\section*{First correction to scaling at the zero-temperature critical point}

The scaling laws of a one-dimensional magnet near $T=0$ assume that the correlation length $\xi$ far exceeds the lattice spacing, our unit of length. We derive the first correction in $1/\xi$ for the infinite Potts chain
\begin{equation}
H=-J\sum_i(\delta_{s_i,s_{i+1}}-1)-h\sum_i\sigma_i ,\qquad \sigma_i=2\delta_{s_i,1}-1 ,
\end{equation}
with $s_i=1,\dots,q$, $q\ge2$ and $J>0$. Put $K=J/kT$ and $b=h/kT$. The free energy per site, $f$, is measured from the zero-field ground-state energy.

Let $P$ be the $q\times q$ projector with all entries $1/q$, and $S=\mathrm{diag}(1,-1,\dots,-1)$. Then $f/kT=-\ln\lambda$, where $\lambda$ is the largest eigenvalue of the transfer matrix
\begin{equation}
M=e^{bS/2}\,[\lambda_0P+\lambda_1(1-P)]\,e^{bS/2},
\end{equation}
with $\lambda_0=1+(q-1)e^{-K}$ and $\lambda_1=1-e^{-K}$. Connected zero-field correlations decay with distance $r$ as $(\lambda_1/\lambda_0)^r$, so
\begin{equation}\label{eq:xi}
\xi=\frac{1}{\ln(\lambda_0/\lambda_1)}=\frac{e^K}{q}+\frac{q-2}{2q}+O(e^{-K}).
\end{equation}
With $x=b\xi$ and $\lambda_0+(q-1)\lambda_1=q$,
\begin{equation}\label{eq:M}
M=\lambda_0\,e^{xS/(2\xi)}\,e^{(P-1)/\xi}\,e^{xS/(2\xi)},\qquad
\lambda_0=\frac{q}{1+(q-1)e^{-1/\xi}} .
\end{equation}

\paragraph{Where the assumption enters.}
The limit $\xi\to\infty$ at fixed $x$ is used twice. First, the three exponentials in \eqref{eq:M} are merged into $\exp[(xS+P-1)/\xi]$. On state 1 and the normalised sum of the other states, $xS+P-1$ has a $2\times2$ block with trace $-1$ and determinant $(q-2)x/q-x^2$. Its larger eigenvalue is
\begin{equation}
\mu(x)=-\frac12+\frac12\sqrt{1-\frac{4(q-2)}{q}x+4x^2},
\end{equation}
which exceeds the remaining $q-2$ eigenvalues, all equal to $-x-1$. Second, $\ln\lambda_0$ is replaced by its leading term $(q-1)/(q\xi)$. Together these give
\begin{equation}
-\frac{\xi f}{kT}=\Phi(x)\equiv\frac{q-1}{q}+\mu(x),\qquad m\equiv\langle\sigma_i\rangle=\Phi'(x).
\end{equation}
For $q=2$, the Ising chain with coupling $K_I=K/2$, this is $\xi\simeq e^{2K_I}/2$, $\Phi=\frac12\sqrt{1+4x^2}$ and $m=2x/\sqrt{1+4x^2}$.

Let $t$ be any variable with $\xi\propto t^{-\nu}$ as $t\to0$. At $b=0$, the definitions $f/kT\propto t^{2-\alpha}$ and $\partial m/\partial b=\xi\,\Phi''(0)\propto t^{-\gamma}$ yield $2-\alpha=\gamma=\nu$. Hyperscaling, $2-\alpha=d\nu$ with $d=1$, thus holds with the amplitude $\Phi(0)=(q-1)/q$.

\paragraph{The first correction.}
The product of the three exponentials becomes its own inverse under $1/\xi\to-1/\xi$ at fixed $x$. Its logarithm is therefore odd in $1/\xi$, and merging changes $\ln\lambda$ by $O(\xi^{-3})$. The term of order $\xi^{-2}$ comes from the second step:
\begin{equation}
\ln\lambda_0=\frac{q-1}{q\xi}-\frac{q-1}{2q^2\xi^2}+O(\xi^{-3}).
\end{equation}
Hence
\begin{equation}\label{eq:corr}
-\frac{\xi f}{kT}=\Phi(x)-\frac{q-1}{2q^2\xi}+O(\xi^{-2}).
\end{equation}
The correction is independent of $x$, so $m=\Phi'(x)+O(\xi^{-2})$, provided $x$ is formed with the full $\xi$ of \eqref{eq:xi}. In zero field the product $-\xi f/kT$ falls short of $\Phi(0)$ by the fraction
\begin{equation}\label{eq:D}
D=\frac{1}{2q\xi}+O(\xi^{-2}).
\end{equation}
This vanishes as $t^{\nu}$ and leaves the exponents unchanged. If the product is formed with $\xi_0=e^K/q$ instead, \eqref{eq:xi} adds $(q-2)/(2q\xi)$, and the first-order shortfall becomes $(q-1)/(2q\xi)$.

\paragraph{Size in the Potts chain.}
Take $q=3$, $K=3$ and $b=0$, so that $\xi_0=6.70$ and $\xi=6.85$. The unexpanded product is $\xi\ln\lambda_0=0.6502$, against the scaling value $0.6667$ and the corrected value $0.6504$ from \eqref{eq:corr}. The shortfall is $2.47\,\%$, of which the first-order term in \eqref{eq:D} supplies $2.43\,\%$. With $\xi_0$ in place of $\xi$ it is $4.67\,\%$, against the first-order value $4.87\,\%$. To first order, $-\xi f/kT$ lies within $1\,\%$ of its hyperscaling amplitude once $\xi$ exceeds $16.7$ lattice spacings.

The exact zero-field shortfall is compared with its first-order term in the figure, as a function of $\xi$ at $q=3$, for the product formed with $\xi$ and with $\xi_0$. The first-order term lies slightly below the exact result in the first case and above it in the second, and both differences fade as $\xi$ grows. At large $\xi$ both shortfalls fall as $1/\xi$, the one formed with $\xi_0$ being larger by the factor $q-1$.

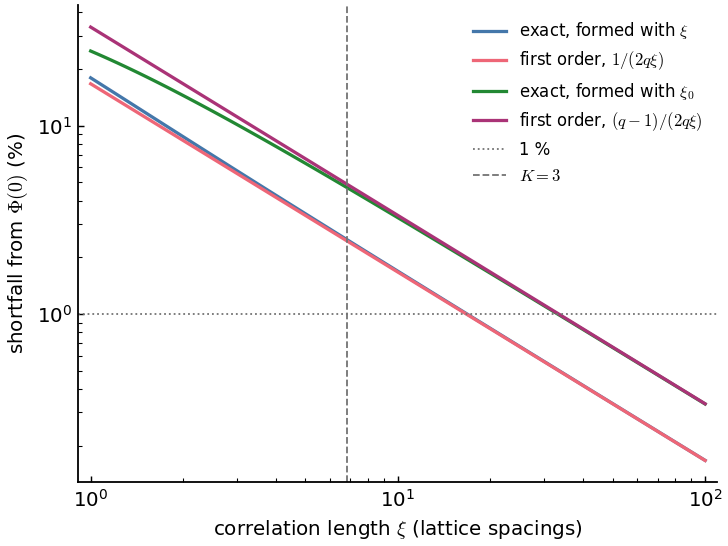

